Dear colleague,

Your two back-channel-etched transistors can yield both the screening length of the amorphous silicon and the charge at its back passivation. Here is the problem, with readings made up for this exercise and rounded to 1 mV.

\textbf{Problem.} Two hydrogenated amorphous silicon films from one deposition are etched to different thicknesses. The same positive sheet charge $Q_b$ is then added at each back surface. At an unchanged front surface potential, the gate voltage moves in the negative direction by $v_i$:

\begin{center}
\begin{tabular}{ccc}
film & thickness $d_i$ (nm) & $v_i$ (mV)\\
1 & 100 & 363\\
2 & 200 & 92
\end{tabular}
\end{center}

The standard errors are 3 mV for each shift, rounding included, and 2 nm for each thickness. The gate insulator is 300 nm thick with an assumed relative permittivity of 7; its capacitance per area $C_i$ has a standard error of 2\%. All errors are independent. The film has an assumed relative permittivity of 12, taken without error. Find the screening length $L$, the charge $Q_b$ and the deep-state density $g$.

\textbf{The model.} Let $x$ run from the front interface ($x=0$) to the back ($x=d$), let $q>0$ be the elementary charge, and let the drain bias be zero, so that the potential $\phi$ depends on $x$ alone. I assume that the film's space charge sits in deep states whose density $g$, per energy and volume, is constant over all energies where the occupation changes. A potential $\phi$ lowers the levels by $q\phi$ and adds $gq\phi$ electrons per volume, so the charge density is $-q^2g\phi$.

Let $\psi(x)$ be the change in potential caused by $Q_b$ at fixed front surface potential. Poisson's equation gives
\begin{equation}
\psi''=\frac{\psi}{L^2},\qquad L=\sqrt{\frac{\varepsilon_s}{q^2g}},
\end{equation}
where $\varepsilon_s$ is the film's permittivity. The front condition is $\psi(0)=0$. If no field leaves the back, Gauss's law there gives $\varepsilon_s\psi'(d)=Q_b$. Hence
\begin{equation}
\psi(x)=\frac{Q_bL}{\varepsilon_s}\,\frac{\sinh(x/L)}{\cosh(d/L)} .
\end{equation}
Charge in the insulator is unchanged, and charge at the front interface is fixed by the front surface potential. Both therefore cancel in the difference, and continuity of displacement gives $C_i\,\Delta V_G=-\varepsilon_s\psi'(0)$, or
\begin{equation}
\Delta V_G=-\frac{Q_b}{C_i\cosh(d/L)} .
\end{equation}

\textbf{Inversion.} Write $v_i=-\Delta V_G(d_i)$, $u=d_1/L$ and $r=v_1/v_2$. The common factor $Q_b/C_i$ drops out of the ratio, and with $d_2=2d_1$
\begin{equation}
r=\frac{\cosh 2u}{\cosh u}=\frac{2c^2-1}{c},\qquad c=\cosh u .
\end{equation}
The positive root of $2c^2-rc-1=0$ is
\begin{equation}
c=\frac{r+\sqrt{r^2+8}}{4},
\end{equation}
and then
\begin{equation}
L=\frac{d_1}{\operatorname{arcosh}c},\qquad Q_b=C_iv_1c,\qquad g=\frac{\varepsilon_s}{q^2L^2}.
\end{equation}
Your readings give $r=$ 3.95 and $c=$ 2.20.

\textbf{Errors.} Put $t_i=\tanh(d_i/L)$ and $B=Q_b/C_i$. Differentiating $\ln v_i=\ln B-\ln\cosh(d_i/L)$ gives
\begin{equation}
e_i\equiv\frac{\delta v_i}{v_i}+t_i\frac{\delta d_i}{L}
=\frac{\delta B}{B}+t_i\frac{d_i}{L}\frac{\delta L}{L}.
\end{equation}
A thickness error thus acts as an extra relative error in the shift. With $S=2t_2-t_1$ and $k=t_1/S$, the two equations solve to
\begin{equation}
\frac{\delta L}{L}=\frac{e_2-e_1}{uS},\qquad
\frac{\delta B}{B}=(1+k)e_1-k\,e_2 .
\end{equation}
Here $S>0$, because $2t_2=4t_1/(1+t_1^2)>2t_1$. For independent errors, to first order,
\begin{align}
s_i^2&=\left(\frac{\sigma_v}{v_i}\right)^2+\left(\frac{t_i\sigma_d}{L}\right)^2,\\
\left(\frac{\sigma_L}{L}\right)^2&=\frac{s_1^2+s_2^2}{(uS)^2},\\
\left(\frac{\sigma_Q}{Q_b}\right)^2&=(1+k)^2s_1^2+k^2s_2^2+\left(\frac{\sigma_C}{C_i}\right)^2 .
\end{align}
Since $g\propto L^{-2}$, its relative error is $2\sigma_L/L$.

\textbf{Result.} For this model,
\begin{itemize}
\item $L=$ 70.2 $\pm$ 2.3 nm;
\item $Q_b/q=$ 1.03 × 10¹¹ cm$^{-2}$, with a relative error of 6.3\%;
\item $g=$ 1.35 × 10¹⁷ eV$^{-1}$\,cm$^{-3}$, with a relative error of 6.5\%.
\end{itemize}

The thicker film contributes more to the error in $L$, whereas the thinner one contributes more to the error in $Q_b$. The errors in $L$ and $Q_b$ are also linked:
\begin{equation}
\rho_{LQ}=-\frac{(1+k)s_1^2+k s_2^2}{uS\,(\sigma_L/L)(\sigma_Q/Q_b)} .
\end{equation}
Its value is −0.88, so keep this correlation when you use the two results together.

In the 200 nm transistor, the gate shift is 11.5\% of $Q_b/C_i$ in magnitude; the film screens the rest. At its back, $\psi(d_2)=(Q_bL/\varepsilon_s)\tanh(d_2/L)$ is 108 mV. The inference therefore requires a constant deep-state density over at least the corresponding shift in level energy.

How does the gate shift fall as the film gets thicker? The curve gives $-\Delta V_G$ against thickness $d$, with $L=$ 70.2 nm, $Q_b/q=$ 1.03 × 10¹¹ cm$^{-2}$ and $C_i$ held fixed; it passes through your two readings by construction, since they determine $L$ and $Q_b$. It starts flat at the unscreened value $Q_b/C_i=$ 799 mV, then drops steeply and levels off towards zero in thick films.

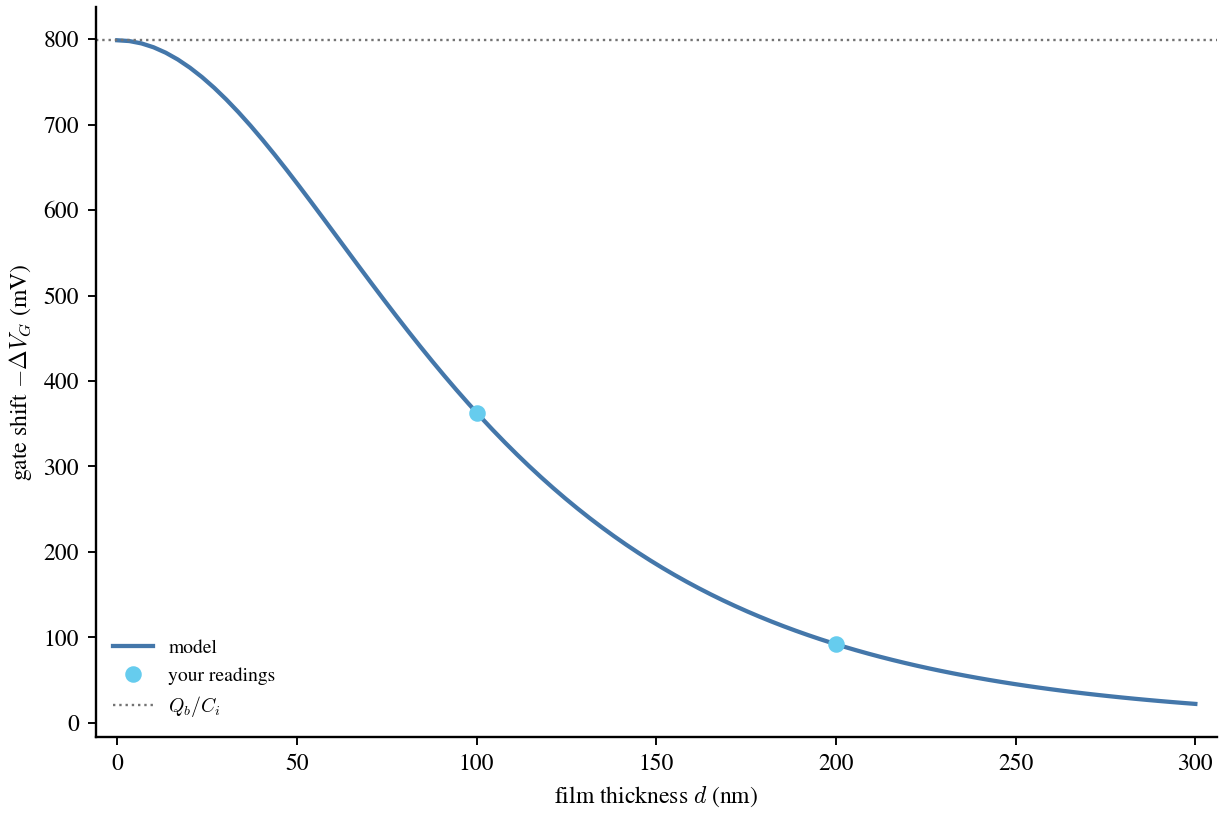

